# Coupling energy of two singlet–triplet qubits from their controlled-phase time

## Problem

Two GaAs double dots lie on one line and hold two electrons each. They interact electrostatically, and no electron passes from one to the other. The label (1,1) means one electron in each dot of a double dot; (0,2) means both in the dot that faces the other double dot. The qubit states are the singlet $S$ and the triplet $T_0$. A gate voltage $V_i$ tilts double dot $i=1,2$ and sets its exchange splitting $J_i=E_T-E_S$.

The following data are made for the exercise. Each splitting is recorded with the other qubit in $T_0$.

| Point | $V_i$ (mV) | $J_1/h$ (GHz) | $J_2/h$ (GHz) |
|---|---|---|---|
| $a$ | −1.5 | 1.03 | 1.40 |
| $b$ | −0.5 | 2.88 | 3.22 |
| $c$ | 0.5 | 16.6 | 13.5 |

With both qubits held at point $a$, the precession phase of one qubit depends on the state of the other. The difference between the two cases, the conditional phase, grows by $\pi$ in a hold time $\tau=$ 198 ns.

The errors are independent. The relative standard error is $\sigma_J=$ 1 % for each splitting and $\sigma_\tau=$ 2 % for the time. The voltages are taken as free of error.

1. Find the tunnel coupling, lever arm and resonance voltage of each double dot.
2. Find the extra energy $E_c$ of joint (0,2) occupation.
3. Propagate the errors.
4. Predict the controlled-Z time with both qubits at point $b$.
5. Convert $E_c$ into a distance in a point-charge model.

## Model

- Each double dot has three states: $T_0(1,1)$, $S(1,1)$ and $S(0,2)$. A uniform magnetic field splits off $T_\pm$. The model has no field gradient, hyperfine or spin–orbit term, so the total spin of each double dot is conserved.
- The detuning $\varepsilon_i$ is the energy of (1,1) minus that of $S(0,2)$, without tunnelling and with the other double dot in (1,1). It is linear in the qubit's own voltage, $\varepsilon_i=\alpha_i(V_i-V_{0i})$, with lever arm $\alpha_i$ and resonance voltage $V_{0i}$.
- The tunnel coupling $t_i>0$ between the two singlets is independent of the voltages.
- Voltages change adiabatically, so the system stays in the lowest level of each spin sector. Times are hold times; the phase collected on the ramps is excluded.

Let $n_i$ be the projector on $S(0,2)$ of double dot $i$. Any electrostatic energy that depends on $n_1,n_2\in\{0,1\}$ has the form

$$U=U_0+u_1n_1+u_2n_2+E_c\,n_1n_2 .$$

The constant is dropped, and the linear terms are contained in the $\varepsilon_i$. The interaction is therefore $E_cn_1n_2$. We take $E_c>0$, the sign that the point-charge model below gives for this arrangement.

## One double dot

Put the triplet at zero energy and omit the index $i$. In the basis $S(1,1)$, $S(0,2)$,

$$H=\begin{pmatrix}0&-t\\-t&-\varepsilon\end{pmatrix}.$$

The lower eigenvalue is $-J$, with $J(J-\varepsilon)=t^2$. Hence

$$J=\frac{\varepsilon}{2}+\sqrt{\frac{\varepsilon^2}{4}+t^2},\qquad \varepsilon=J-\frac{t^2}{J}. \tag{1}$$

The upper eigenvalue is $t^2/J$, so the two singlet levels are separated by $\Delta=J+t^2/J$.

The lower eigenvector, proportional to $(t,J)$, is the qubit state $S$. Its (0,2) probability is $p=J^2/(J^2+t^2)$. Equation (1) gives $\mathrm d\varepsilon/\mathrm dJ=1+t^2/J^2$, so

$$p=\frac{J^2}{J^2+t^2}=\frac{\mathrm dJ}{\mathrm d\varepsilon}=\frac1\alpha\frac{\mathrm dJ}{\mathrm dV}. \tag{2}$$

The slope of the exchange splitting thus measures the displaced charge. The upper singlet has (0,2) probability $q=1-p$.

## Two double dots

If either qubit is in $T_0$, then $n_1n_2=0$ and the interaction has no effect. It shifts the level $|SS\rangle$ by an amount $\delta$. In the qubit space,

$$H_{\rm eff}=-J_1|S\rangle\langle S|_1-J_2|S\rangle\langle S|_2+\delta\,|SS\rangle\langle SS| .$$

The splitting of either qubit is lower by $\delta$ when the other is in $S$. The three terms commute, and the first two generate local phases. After a time $\tau$ the third gives $\mathrm{diag}(1,1,1,e^{-i\delta\tau/\hbar})$ in the basis $T_0T_0$, $T_0S$, $ST_0$, $SS$. This is a controlled-Z gate at $\tau=\pi\hbar/\delta$.

To first order in $E_c$, the shift is the expectation value in the product state, $\delta=E_c\langle n_1\rangle\langle n_2\rangle=E_cp_1p_2$. With (2),

$$\boxed{\;\delta=E_c\frac{\mathrm dJ_1}{\mathrm d\varepsilon_1}\frac{\mathrm dJ_2}{\mathrm d\varepsilon_2},\qquad \tau=\frac{\pi\hbar}{E_c\,(\mathrm dJ_1/\mathrm d\varepsilon_1)(\mathrm dJ_2/\mathrm d\varepsilon_2)}\;} \tag{3}$$

**Condition for weak coupling.** In the sector of two singlets the Hamiltonian is $H_0+E_c|\chi\rangle\langle\chi|$. Here $H_0$ describes the uncoupled double dots and $\chi$ is the state with both in (0,2). An eigenvector of energy $E$ obeys

$$|\psi\rangle=E_c(E-H_0)^{-1}|\chi\rangle\langle\chi|\psi\rangle ,$$

and projection on $\chi$ gives $1/E_c=\langle\chi|(E-H_0)^{-1}|\chi\rangle$.

The four levels of $H_0$ lie at $0$, $\Delta_1$, $\Delta_2$ and $\Delta_1+\Delta_2$ above $-J_1-J_2$. Their weights in $\chi$ are $p_1p_2$, $q_1p_2$, $p_1q_2$ and $q_1q_2$. Setting $E=-J_1-J_2+\delta$ gives

$$\frac1{E_c}=\frac{p_1p_2}{\delta}-K(\delta), \tag{4}$$

$$K(\delta)=\frac{q_1p_2}{\Delta_1-\delta}+\frac{p_1q_2}{\Delta_2-\delta}+\frac{q_1q_2}{\Delta_1+\Delta_2-\delta}.$$

On $0<\delta<\min(\Delta_1,\Delta_2)$ the right side of (4) falls monotonically from $+\infty$ to $-\infty$. There is one root in this interval, and it belongs to the lowest level. Rearranged,

$$\tau=(1+r)\frac{\pi\hbar}{E_cp_1p_2},\qquad r=E_cK(\delta)>0 . \tag{5}$$

Equation (3) therefore requires $r\ll1$, and it underestimates the time by the factor $1+r$.

## Inversion

**Single-qubit parameters.** The voltages are equally spaced and $\varepsilon$ is linear in $V$, so $\varepsilon_a-2\varepsilon_b+\varepsilon_c=0$. Insert (1) and define the weights $(w_a,w_b,w_c)=(1,-2,1)$. The lever arm and the resonance voltage drop out:

$$t^2=\frac{\sum_k w_kJ_k}{\sum_k w_k/J_k}. \tag{6}$$

Both $J$ and $1/J=(J-\varepsilon)/t^2$ are strictly convex in $\varepsilon$, because $\mathrm d^2J/\mathrm d\varepsilon^2=2t^2/\Delta^3>0$. Data compatible with the model must therefore make both sums positive, and these data do. With $t$ known, (1) gives each $\varepsilon_k$, and

$$\alpha=\frac{\varepsilon_c-\varepsilon_a}{V_c-V_a},\qquad V_0=V_b-\frac{\varepsilon_b}{\alpha}. \tag{7}$$

| Quantity | Qubit 1 | Qubit 2 |
|---|---|---|
| $t/h$ (GHz) | 5.94 | 7.11 |
| $\alpha$ (meV/mV) | 0.0986 | 0.0920 |
| $V_0$ (mV) | -0.107 | 0.062 |
| $\Delta_a/h$ (GHz) | 35.3 | 37.5 |
| $p_a$ | 0.0292 | 0.0373 |
| $p_b$ | 0.190 | 0.170 |

**Coupling energy.** The hold time gives $\delta/h=1/(2\tau)=$ 2.53 MHz. Inverting (3) at point $a$ gives the weak-coupling estimate

$$E_c^{(0)}=\frac{\pi\hbar}{\tau\,p_{1a}p_{2a}}, \tag{8}$$

with the value $E_c^{(0)}/h=$ 2.32 GHz.

Since $\delta$ is known from the data, (4) can be inverted without iteration:

$$E_c=\frac{E_c^{(0)}}{1-E_c^{(0)}K(\delta)}=(1+r)E_c^{(0)} .$$

This gives $E_c/h=$ 2.40 GHz, or $E_c=$ 0.0099 meV, and $r=$ 0.035.

**Need for a point at large splitting.** For $J\ll t$, equations (1) and (2) reduce to $J=t^2/[\alpha(V_0-V)]$ and $p=J^2/t^2$. Multiply $t_i^2$ and $\alpha_i$ by a factor $\lambda_i$, and $E_c$ by $\lambda_1\lambda_2$. In this limit the curves $J_i(V_i)$ and the time (3) are unchanged. Data confined to it determine $E_c/(\alpha_1\alpha_2)$ and leave $E_c$ open. Point $c$ has $J>t$ for both qubits and removes this freedom.

## Error propagation

Work to first order in the errors. For each qubit write $x_k=\mathrm d\ln J_k$ and $y=\mathrm d\ln t$. The $x_k$ are independent with variance $\sigma_J^2$, so a combination $\sum_kA_kx_k$ has variance $\sigma_J^2\sum_kA_k^2$.

**Tunnel coupling.** Varying (1) gives

$$\mathrm d\varepsilon_k=\Delta_kx_k-\frac{2t^2}{J_k}\,y . \tag{9}$$

The inferred detunings satisfy $\sum_kw_k\,\mathrm d\varepsilon_k=0$. By (6), $t^2\sum_kw_k/J_k=\sum_kw_kJ_k$, so

$$y=\sum_kg_kx_k,\qquad g_k=\frac{w_k\Delta_k}{2\sum_jw_jJ_j}. \tag{10}$$

The $g_k$ sum to 1: a common scale error of the splittings rescales $t$ by the same factor and leaves $p$ unchanged.

**Lever arm and resonance voltage.** From (7),

$$\mathrm d\ln\alpha=\frac{\mathrm d\varepsilon_c-\mathrm d\varepsilon_a}{\varepsilon_c-\varepsilon_a},\qquad \mathrm dV_0=\frac{\varepsilon_b\,\mathrm d\ln\alpha-\mathrm d\varepsilon_b}{\alpha}.$$

Equations (9) and (10) turn both into combinations of the $x_k$.

**Charge probability.** From (2), $\mathrm d\ln p_a=2q_a(x_a-y)$. The splitting $J_a$ also enters $t$, so $x_a$ and $y$ have covariance $g_a\sigma_J^2$. The relative variance of $p_a$ is

$$\sigma_p^2=4q_a^2\Big(1-2g_a+\sum_kg_k^2\Big)\sigma_J^2 . \tag{11}$$

| Quantity | Qubit 1 | Qubit 2 |
|---|---|---|
| $g_a$ | 1.49 | 2.22 |
| $g_b$ | -1.27 | -2.24 |
| $g_c$ | 0.79 | 1.02 |
| Relative error of $t$ (%) | 2.1 | 3.3 |
| Relative error of $\alpha$ (%) | 2.6 | 4.5 |
| Error of $V_0$ (mV) | 0.017 | 0.029 |
| $\sigma_p$ (%) | 3.1 | 5.3 |

**Coupling energy.** Varying (4) gives $\mathrm d\ln E_c=(1+r)\,\mathrm d\ln E_c^{(0)}+r\,\mathrm d\ln K$. We evaluate the errors of the two-qubit quantities at zeroth order in $r$. The three measured factors in (8) are independent, so the relative error of $E_c$ follows from

$$\sigma_E^2=\sigma_\tau^2+\sigma_{p1}^2+\sigma_{p2}^2 . \tag{12}$$

Thus $\sigma_E=$ 6.4 %, and

$E_c/h=$ (2.40 ± 0.15) GHz.

Three consequences follow.

- The calibration of the charge probabilities dominates the variance. An error-free $\tau$ would still leave 6.1 %.
- Omitting the covariance term $-2g_a$ in (11) would overstate the error as 8.3 %.
- The correction $r$ is smaller than $\sigma_E$. At point $a$ the weak-coupling estimate (8) lies within one standard error of $E_c$.

## Prediction at point b

In weak coupling $E_c$ cancels from the ratio of two gate times:

$$\tau_b^{(0)}=\tau\,\frac{p_{1a}p_{2a}}{p_{1b}p_{2b}} .$$

The value is 6.66 ns. Its variation is

$$\mathrm d\ln\tau_b^{(0)}=\mathrm d\ln\tau+\sum_{i=1,2}\big[2q_ax_a-2q_bx_b-2(q_a-q_b)\,y\big]_i .$$

The coefficient of $y$ has magnitude $2(q_a-q_b)$, against $2q_a$ in the error of $E_c$, so the error of the tunnel coupling partly cancels. Inserting (10) and adding in quadrature gives a relative error of 3.3 %, smaller than $\sigma_E$.

Solving (4) at point $b$ with the inferred $E_c$ gives $r_b=$ 0.089 and $\tau_b=$ 7.01 ns. By (5), $\tau_b/\tau_b^{(0)}=(1+r_b)/(1+r)$, where $r$ is the value at point $a$. The increase is 5.3 %, which exceeds the propagated error. The prediction is therefore the value from (4):

$\tau_b=$ (7.01 ± 0.23) ns.

Solving (4) at other voltages extends this prediction to the curve in the figure, drawn for $V_1=V_2$ with the inferred $t_i$, $\alpha_i$, $V_{0i}$ and $E_c/h=$ 2.40 GHz held fixed. The gate time falls steeply as the singlets shift their charge into (0,2), and it levels off towards $\pi\hbar/E_c=$ 0.21 ns as $p_1p_2$ approaches 1. The weak-coupling time (3), drawn with the same $E_c$, follows the full result closely and lies below it by the factor $1+r$.

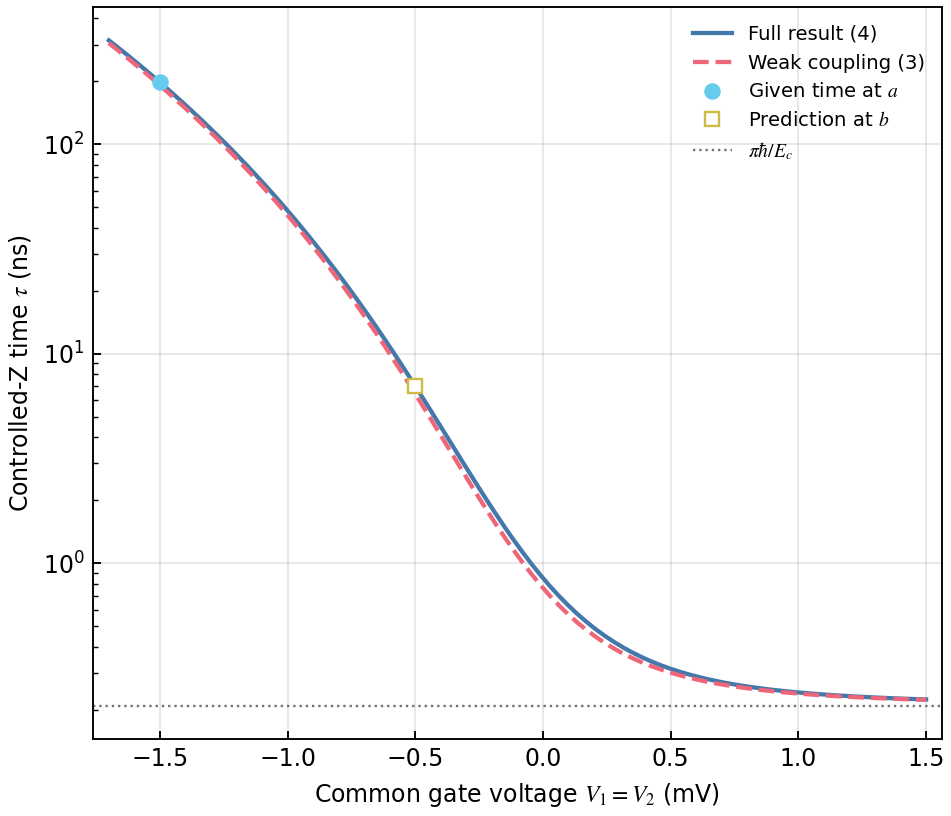

## Distance between the double dots

Model the four dots as points on a line in a uniform dielectric of relative permittivity $\kappa$, without screening by gates. Let $\ell$ be the spacing within each double dot and $L$ the distance between the two inner dots. The inner dots hold $1+n_i$ electrons and the outer dots $1-n_i$. With $C=e^2/(4\pi\epsilon_0\kappa)$, the energy between the double dots is

$$U=C\left[\frac{(1+n_1)(1+n_2)}{L}+\frac{2(1-n_1n_2)}{L+\ell}+\frac{(1-n_1)(1-n_2)}{L+2\ell}\right].$$

The coefficient of $n_1n_2$ is

$$E_c=C\left[\frac1L-\frac2{L+\ell}+\frac1{L+2\ell}\right]=\frac{2C\ell^2}{L(L+\ell)(L+2\ell)} . \tag{13}$$

It is positive and falls monotonically from infinity to zero as $L$ grows, so each $E_c>0$ determines one $L$ at given $\ell$.

Take the static dielectric constant of GaAs, $\kappa=$ 12.87 (compiled value for 300 K, Rakita 2019), which the model uses unchanged. Take an assumed spacing $\ell=$ 150 nm. Equation (13) then gives $L=$ 657 nm.

Logarithmic differentiation of (13) gives

$$\mathrm d\ln L=\frac{(\nu-1)\,\mathrm d\ln\ell-\mathrm d\ln E_c-\mathrm d\ln\kappa}{\nu},\qquad \nu=1+\frac{L}{L+\ell}+\frac{L}{L+2\ell}.$$

Here $\nu=$ 2.50. The data contribute a relative error $\sigma_E/\nu=$ 2.6 %, or 17 nm. A relative change of the assumed $\ell$ passes into $L$ with the factor $(\nu-1)/\nu=$ 0.60. The distance is thus a result of the point-charge model and its assumed spacing, whereas $t_i$, $\alpha_i$, $V_{0i}$, $E_c$ and $\tau_b$ were obtained without $\ell$ or $\kappa$.